# How do I get coupling and disorder out of the decay of vibration along a cantilever array?

**Question**

I have arrays of 100 nominally equal silicon cantilevers, joined to their neighbours through the overhang. I prescribe the motion of the last cantilever, $n=N$, at a frequency $f$ inside the band and record the signed steady-state displacements $u_n$. The far end, $n=1$, is free. From three neighbours I form an envelope

$$E_n=\sqrt{|u_n^2-u_{n-1}u_{n+1}|}$$

and then average over arrays:

$$G=\left\langle \ln\frac{E_{N-1}}{E_2}\right\rangle .$$

Each frequency was read on its own set of 400 arrays. The values are made up for this exercise and rounded as data are:

| | $f$ (kHz) | $G$ |
|---|---|---|
| 1 | 100.30 | 2.14 |
| 2 | 100.75 | 1.16 |
| 3 | 101.70 | 2.23 |

I know neither the band edges, nor the coupling, nor the stiffness scatter. Can three decay readings give all of them, and with what errors?

---

**Answer**

Yes. The localisation length is a parabola in $f^2$. Its zeros are the band edges, and its height gives the ratio of disorder to coupling.

### Model

Let each cantilever have modal mass $m$ and stiffness $k+\delta_n$, with a coupling spring $k_c>0$ between neighbours. Damping is left out. The errors $\delta_n$ are independent, bounded and symmetric about zero, with variance $s^2$. At angular frequency $\omega=2\pi f$,

$$u_{n+1}+u_{n-1}=\left(2\cos q+\frac{\delta_n}{k_c}\right)u_n,\qquad m\omega^2=k+2k_c(1-\cos q),$$

with $0<q<\pi$. The free end amounts to $u_0=u_1$. The recursion started there fixes the whole pattern up to a factor, which the drive sets. So I need the growth of $u_n$ from the free end towards the drive.

### Decay rate

Write $u_n=r_n\sin\theta_n$ and $u_{n-1}=r_n\sin(\theta_n-q)$. Then

$$r_n^2\sin^2 q=u_n^2+u_{n-1}^2-2u_nu_{n-1}\cos q .$$

Inserting the recursion for one step, with $a_n=\delta_n/(k_c\sin q)$, gives

$$\frac{r_{n+1}^2}{r_n^2}=1+a_n\sin2\theta_n+a_n^2\sin^2\theta_n .$$

To second order in $a_n$,

$$\ln\frac{r_{n+1}}{r_n}=\frac{a_n}{2}\sin2\theta_n+\frac{a_n^2}{2}\left(\sin^2\theta_n-\tfrac12\sin^22\theta_n\right).$$

The phase $\theta_n$ depends on earlier errors, not on $\delta_n$, so the first term has zero mean. The second contains the harmonics $2\theta_n$ and $4\theta_n$. For $j=1,2$,

$$\langle e^{2ij\theta_{n+1}}\rangle=e^{2ijq}\langle e^{2ij\theta_n}\rangle+O(s^2).$$

Summing this over $L$ steps shows that the site averages of both harmonics are $O(1/L)+O(s^2)$, provided $e^{2iq}\ne1$ and $e^{4iq}\ne1$. This excludes the band edges and the band centre. What remains is $a_n^2/8$, so the growth rate per site is

$$g=\frac{s^2}{8k_c^2\sin^2q},\qquad \xi=\frac1g,$$

where $\xi$ is the localisation length of the amplitude, in sites.

Your envelope needs no prior knowledge of $q$. Without disorder, $u_n^2-u_{n-1}u_{n+1}=r_n^2\sin^2q$. Disorder changes $\ln E_n$ by a term of order $\delta_n$ that doesn't accumulate along the array. Hence, for large $L$ and small $s$,

$$G=gL,\qquad L=N-3 .$$

### Turning the data into a parabola

From the dispersion relation, $4k_c^2\sin^2q=(m\omega^2-k)(k+4k_c-m\omega^2)$. Measure stiffness in units of $\kappa=4\pi^2mf_2^2$ and set $x=(f/f_2)^2$. Then

$$\xi(x)=C(x-x_-)(x_+-x),$$

$$C=\frac{2\kappa^2}{s^2},\qquad x_-=\frac{k}{\kappa},\qquad x_+=\frac{k+4k_c}{\kappa}.$$

The data give $\xi_i=L/G_i$. Since $x_2=1$, the two slopes from the middle reading are

$$p_1=\frac{\xi_1-\xi_2}{x_1-1},\qquad p_3=\frac{\xi_3-\xi_2}{x_3-1}.$$

They determine

$$C=\frac{p_1-p_3}{x_3-x_1},\qquad B=p_1+C(x_1-1),\qquad D=B^2+4C\xi_2,$$

$$x_\pm=1+\frac{B\pm\sqrt D}{2C},\qquad w=x_+-x_-=\frac{\sqrt D}{C},\qquad \xi_{\max}=\frac{D}{4C}.$$

Here $\xi_{\max}$ is the top of the fitted parabola. It equals $8k_c^2/s^2$, the coefficient in $\xi=\xi_{\max}\sin^2q$. The parameters follow:

$$\frac{s}{k_c}=\sqrt{\frac{8}{\xi_{\max}}},\qquad \frac{k_c}{k}=\frac{w}{4x_-},\qquad f_-=f_2\sqrt{x_-},$$

where $f_-$ is the lower band edge of the array without disorder.

### Errors in the data

The scatter between arrays follows from the same expansion. The leading fluctuation per step is $\tfrac12a_n\sin2\theta_n$, with variance $s^2/(8k_c^2\sin^2q)=g$. Different steps are uncorrelated because each $\delta_n$ has zero mean and is independent of what came before. One array therefore has variance $gL=G$, and the mean of $M$ arrays has

$$\sigma_{G_i}=\sqrt{\frac{G_i}{M}},\qquad \sigma_i\equiv\sigma_{\xi_i}=\frac{\xi_i}{\sqrt{MG_i}} .$$

Rounding shifts $G$ by at most 0.005, which is 0.093 of the smallest $\sigma_G$. I leave it out and take the drive frequencies as free of error.

### Errors in the parameters

The parabola is linear in the three $\xi_i$, so an error in them changes it by

$$\delta\xi(x)=\sum_i\ell_i(x)\,\delta\xi_i,\qquad \ell_i(x)=\prod_{j\ne i}\frac{x-x_j}{x_i-x_j}.$$

At the top, $x_*=(x_-+x_+)/2$, the slope vanishes. To first order the height therefore changes by $\delta\xi(x_*)$. At the zeros the slopes are $\pm Cw$, so

$$\delta x_-=-\frac{\delta\xi(x_-)}{Cw},\qquad \delta x_+=\frac{\delta\xi(x_+)}{Cw}.$$

Thus $\delta\ln(s/k_c)=\sum_i\alpha_i\delta\xi_i$ and $\delta\ln(k_c/k)=\sum_i\beta_i\delta\xi_i$, with

$$\alpha_i=-\frac{\ell_i(x_*)}{2\xi_{\max}},\qquad \beta_i=\frac{\ell_i(x_-)+\ell_i(x_+)}{Cw^2}+\frac{\ell_i(x_-)}{Cwx_-}.$$

The three sets of arrays are independent, so the relative variances are $\sum_i\alpha_i^2\sigma_i^2$ and $\sum_i\beta_i^2\sigma_i^2$. For $s/k=(s/k_c)(k_c/k)$, add the coefficients before squaring: $\sum_i(\alpha_i+\beta_i)^2\sigma_i^2$. For the band edge, $\delta f_-/f_-=\delta x_-/(2x_-)$.

### Your numbers

| | $\xi_i$ (sites) | $q/\pi$ |
|---|---|---|
| 1 | 45.3 ± 1.5 | 0.25 |
| 2 | 83.6 ± 3.9 | 0.42 |
| 3 | 43.5 ± 1.5 | 0.75 |

The fitted phases avoid the excluded points $0$, $\pi/2$ and $\pi$. The inferred parameters, with one standard deviation, are:

| Parameter | Value |
|---|---|
| lower band edge $f_-$ | 100.00 ± 0.03 kHz |
| coupling $k_c/k$ | 1.00 ± 0.03 % |
| disorder to coupling $s/k_c$ | 0.300 ± 0.008 |
| stiffness scatter $s/k$ | 0.299 ± 0.016 % |
| $\xi_{\max}$ | 89.1 ± 4.5 sites |

The localisation length at phase advance $q$ is therefore $\xi_{\max}\sin^2q$ under the conditions above, and $\xi_{\max}$ is shorter than your array.

The plot below shows your three values $\xi_i=L/G_i$, with $L$ fixed at 97 sites, and the parabola fitted through them against the drive frequency. It crosses zero at the band edges, 100.00 and 101.98 kHz, and the reading at $f_2$ lies closest to its top. Only the part between the edges represents a localisation length, and the decay formula excludes the edges themselves and the band centre.

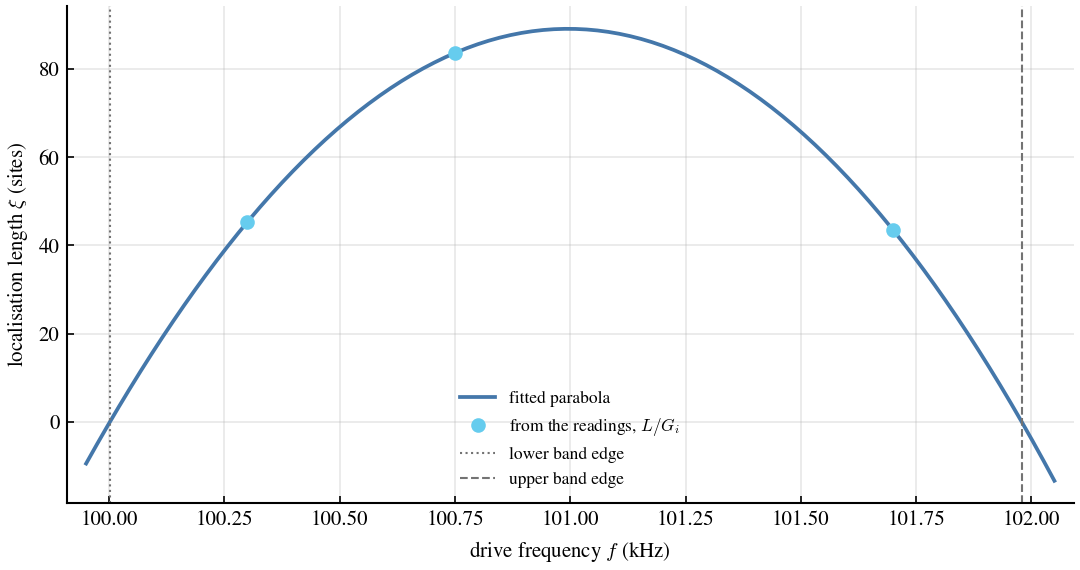

Two consequences follow for the errors:

- The reading at $f_2$ supplies 99 % of the variance of $\ln(s/k_c)$, so more arrays at that frequency reduce this error most.
- The errors of $s/k_c$ and $k_c/k$ are positively correlated. The relative error of $s/k$ is 5.3 %, whereas adding the two in quadrature would give 3.8 %.

These error bars cover the scatter between arrays. They don't include the dropped terms of relative order $1/L$ and $s^2$, or damping.